\section*{Question: How much cooler does a heater run when it is split at the same flux?}

I have a circular heater of radius $a$ = 60 $\mu$m that delivers $P$ = 20 W to a thick diamond spreader. I model the spreader as a half-space with an assumed conductivity $k$ = 2000 W/(m K). I want to replace the heater by a $3\times3$ array of smaller discs with the same total power and the same flux, at a pitch $p$ = 80 $\mu$m, which is four piece radii. A $1/\sqrt N$ rule for $N$ pieces would divide the temperature rise by three. Does it?

Starting from that array, which way does the temperature move, and how far, if I double the pitch, go to $9\times9$ pieces on the same footprint, go to $9\times9$ at the same pitch, double the flux at the same power, or halve the conductivity?

\section*{Answer}

The factor $1/\sqrt N$ applies to the heating of each piece by itself. The other pieces add a second term, and the two terms respond differently to your changes.

\subsection*{The two terms}

Assume steady conduction by Fourier's law with constant $k$. The heaters inject a uniform flux $q$, the rest of the surface is insulated, and the temperature rise vanishes far away. Let $T$ be the rise of the spreader surface at the centre of the central heater. All temperatures below belong to this model with its assumed $k$.

The heat from a surface point source of power $\delta P$ crosses hemispheres of area $2\pi r^2$, so $-2\pi r^2k\,d(\delta T)/dr=\delta P$ and
\begin{equation}
\delta T=\frac{\delta P}{2\pi k r}.
\label{eq:point}
\end{equation}
The problem is linear, so such contributions add. For the unsplit disc, with $q=P/(\pi a^2)$ = 177 kW/cm$^2$, the rise at the centre is
\begin{equation}
T_0=\int_0^a\frac{q\,2\pi r\,dr}{2\pi k r}=\frac{qa}{k}=\frac{P}{\pi k a},
\label{eq:disc}
\end{equation}
or 53.1 K.

Splitting into $N$ equal discs at fixed $P$ and $q$ preserves the heated area. Each piece has power $P/N$ and radius $b=a/\sqrt N$, so by \eqref{eq:disc} it heats its own centre by $qb/k=T_0/\sqrt N$.

Now take a neighbour whose centre is a distance $d>2b$ away. Its element at polar coordinates $(s,\phi)$ lies at the distance $d\,|1-(s/d)e^{i\phi}|$. The binomial series gives the angular mean of the inverse distance as $d^{-1}\sum_l c_l^2(s/d)^{2l}$, with $c_l=4^{-l}\binom{2l}{l}$. Averaging over the disc replaces $s^{2l}$ by $b^{2l}/(l+1)$. Summing over neighbours at distances $d_j$ gives
\begin{equation}
T=\frac{T_0}{\sqrt N}+\frac{P}{2\pi kN}\sum_j\frac{F(b/d_j)}{d_j},
\label{eq:full}
\end{equation}
where
\begin{equation}
F(x)=\sum_{l=0}^{\infty}\frac{c_l^2\,x^{2l}}{l+1}=1+\frac{x^2}{8}+\frac{3x^4}{64}+\dots
\end{equation}
All your arrays have $d_j\ge4b$. The coefficients are positive, so $1<F\le F(1/4)$, and setting $F=1$ understates the neighbour term by at most 0.80 percent. I set $F=1$ from here on.

For a square array with $N=n^2$ and $n$ odd, the distances are $p\sqrt{i^2+j^2}$, with integers $|i|,|j|\le(n-1)/2$. Then \eqref{eq:full} becomes
\begin{equation}
T=\underbrace{\frac{qb}{k}}_{T_{\rm self}}+\underbrace{\frac{P\,S_n}{2\pi k n^2p}}_{T_{\rm nb}},
\qquad
S_n=\sum_{(i,j)\ne(0,0)}\frac{1}{\sqrt{i^2+j^2}}.
\label{eq:array}
\end{equation}
The sums needed are $S_3=4+2\sqrt2$ = 6.83 and $S_9$ = 27.9. The quotient $S_n/n$ is a Riemann sum of mesh $1/n$ for the integral of $1/r$ over a unit square centred on the origin. The singularity is integrable, and cutting the square into eight triangles gives
\begin{equation}
\lim_{n\to\infty}\frac{S_n}{n}=8\int_0^{\pi/4}\frac{d\phi}{2\cos\phi}=4\ln(1+\sqrt2).
\label{eq:limit}
\end{equation}

\subsection*{The changes, one at a time}

\paragraph{A. Split into $3\times3$.}
Splitting moves some heated area from $r<a$ to $r>a$, where \eqref{eq:point} gives it less weight, so $T<T_0$. The neighbours contribute a positive amount, so $T>T_0/3$. The heater cools, by less than you hoped.

With $b$ = 20 $\mu$m, equation \eqref{eq:array} gives $T_{\rm self}$ = 17.7 K and $T_{\rm nb}$ = 15.1 K. The total is $T_A$ = 32.8 K, so the rise is divided by 1.62. This array is the starting point for the remaining changes.

\paragraph{B. Double the pitch.}
The pieces keep their size and flux, so the self term stays fixed. Every $d_j$ doubles, so the neighbour term halves. The rise must fall by half of the old $T_{\rm nb}$.

That is a fall of 7.55 K, to 25.2 K. Moving the pieces infinitely far apart would gain the same amount once more.

\paragraph{C. Go to $9\times9$ on the same footprint.}
Define the footprint as the square of side $L=np$. Keeping it fixed divides both $b$ and $p$ by three, so each old disc is replaced by a $3\times3$ group. For the central disc this is a scaled copy of change A, and its contribution is multiplied by $T_A/T_0$. Each of the eight outer groups keeps its power and its centroid, so as a first estimate leave their contribution unchanged. The predicted fall is
\begin{equation}
T_A-T_C\approx\frac{T_0}{3}\left(1-\frac{T_A}{T_0}\right),
\end{equation}
or 6.76 K.

Equation \eqref{eq:array} gives a fall of 6.34 K, to 26.4 K. The difference from the estimate is the 0.42 K by which the contribution of the outer groups grows. The self term drops to a third, but the neighbour term rises to 20.5 K.

If you keep subdividing on this footprint, the self term vanishes and \eqref{eq:limit} gives
\begin{equation}
T\to T_\infty=\frac{2\ln(1+\sqrt2)}{\pi}\,\frac{P}{kL}.
\end{equation}
By \eqref{eq:point} this is the central rise of a square of side $L$ heated uniformly with power $P$. For $L$ = 240 $\mu$m it is 23.4 K, so unlimited further subdivision gains another 3.06 K.

\paragraph{D. Go to $9\times9$ at the same pitch.}
This is change C followed by a tripling of the pitch, and both steps lower $T$. The self term falls threefold. Each neighbour carries a ninth of its former power, so the neighbour term would also fall threefold if $S_n$ were proportional to $n$.

In fact $S_9/S_3$ = 4.08, which exceeds three, so the total falls by the smaller factor 2.57, to 12.7 K. The footprint has nine times its former area.

\paragraph{E. Double the flux at the same power.}
Keep the centres in place and halve the area of each disc, so that $b$ is divided by $\sqrt2$. The self term $qb/k$ is multiplied by $\sqrt2$. The neighbour term in \eqref{eq:array} depends on the powers and positions, which have not changed. The total must rise, by a factor below $\sqrt2$.

The calculation gives an increase of 7.32 K, to 40.1 K, a factor of 1.22.

\paragraph{F. Halve the conductivity.}
Both terms are proportional to $1/k$, so the rise doubles, to 65.6 K. The rise of the unsplit heater doubles too, and the factor gained by splitting is unchanged.

\begin{center}
\begin{tabular}{lccc}
\hline
Case & $T_{\rm self}$ (K) & $T_{\rm nb}$ (K) & $T$ (K)\\
\hline
Unsplit & 53.1 & 0 & 53.1\\
A: $3\times3$ & 17.7 & 15.1 & 32.8\\
B: pitch doubled & 17.7 & 7.5 & 25.2\\
C: $9\times9$, same footprint & 5.9 & 20.5 & 26.4\\
D: $9\times9$, same pitch & 5.9 & 6.8 & 12.7\\
E: flux doubled & 25.0 & 15.1 & 40.1\\
F: conductivity halved & 35.4 & 30.2 & 65.6\\
\hline
\end{tabular}
\end{center}

\subsection*{The spacing that the $1/\sqrt N$ rule needs}

Using $P=\pi a^2q$ and $a=nb$, equation \eqref{eq:array} can be written as
\begin{equation}
T=\frac{T_0}{\sqrt N}\left(1+\frac{p_*}{p}\right),
\qquad
p_*=\frac{b\,S_n}{2}=\frac{a\,S_n}{2n}.
\end{equation}
The rule therefore needs $p\gg p_*$. For the $3\times3$ array $p_*$ is 3.41 piece radii, and for the $9\times9$ array it is 13.9 piece radii. By \eqref{eq:limit} this number grows in proportion to $\sqrt N$ at large $N$, so no fixed ratio of pitch to piece size is sufficient for all $N$.

Measured against the radius of the original block, $p_*/a$ is 1.14 for $3\times3$ and 1.55 for $9\times9$, and it tends to $2\ln(1+\sqrt2)$ = 1.76. In these arrays the full gain thus requires a pitch well above the radius of the \emph{unsplit} heater. For your nine pieces to exceed $T_0/3$ by no more than a tenth, you need $p\ge10\,p_*$ = 683 $\mu$m.

How quickly does spreading the pieces apart bring the rise down to the $1/\sqrt N$ value? The plot shows $T$ from \eqref{eq:array} for both arrays, from your pitch of 80 $\mu$m upward, at fixed $P$ = 20 W, $q$ = 177 kW/cm$^2$ and the assumed $k$ = 2000 W/(m K). Each doubling of the pitch only halves the excess over $T_0/\sqrt N$, and the $3\times3$ array comes within a tenth of $T_0/3$ at the vertical line.

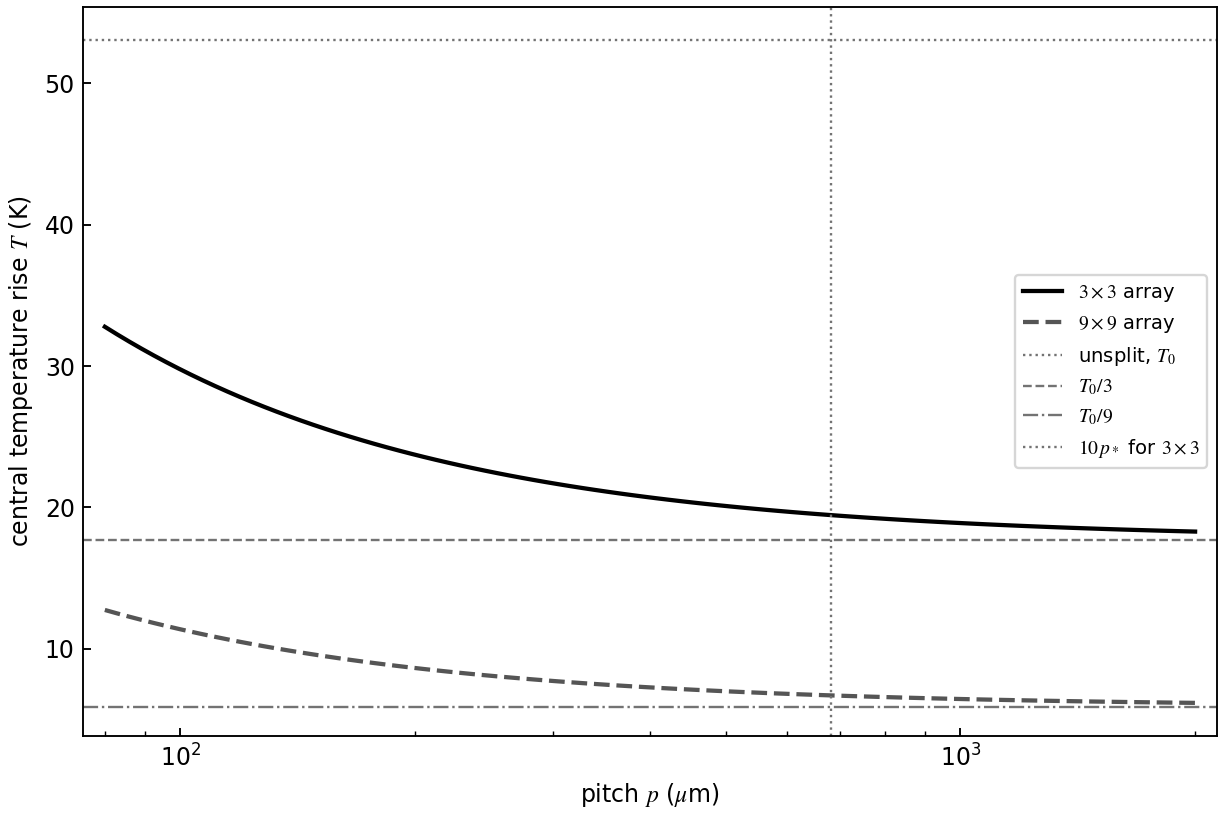

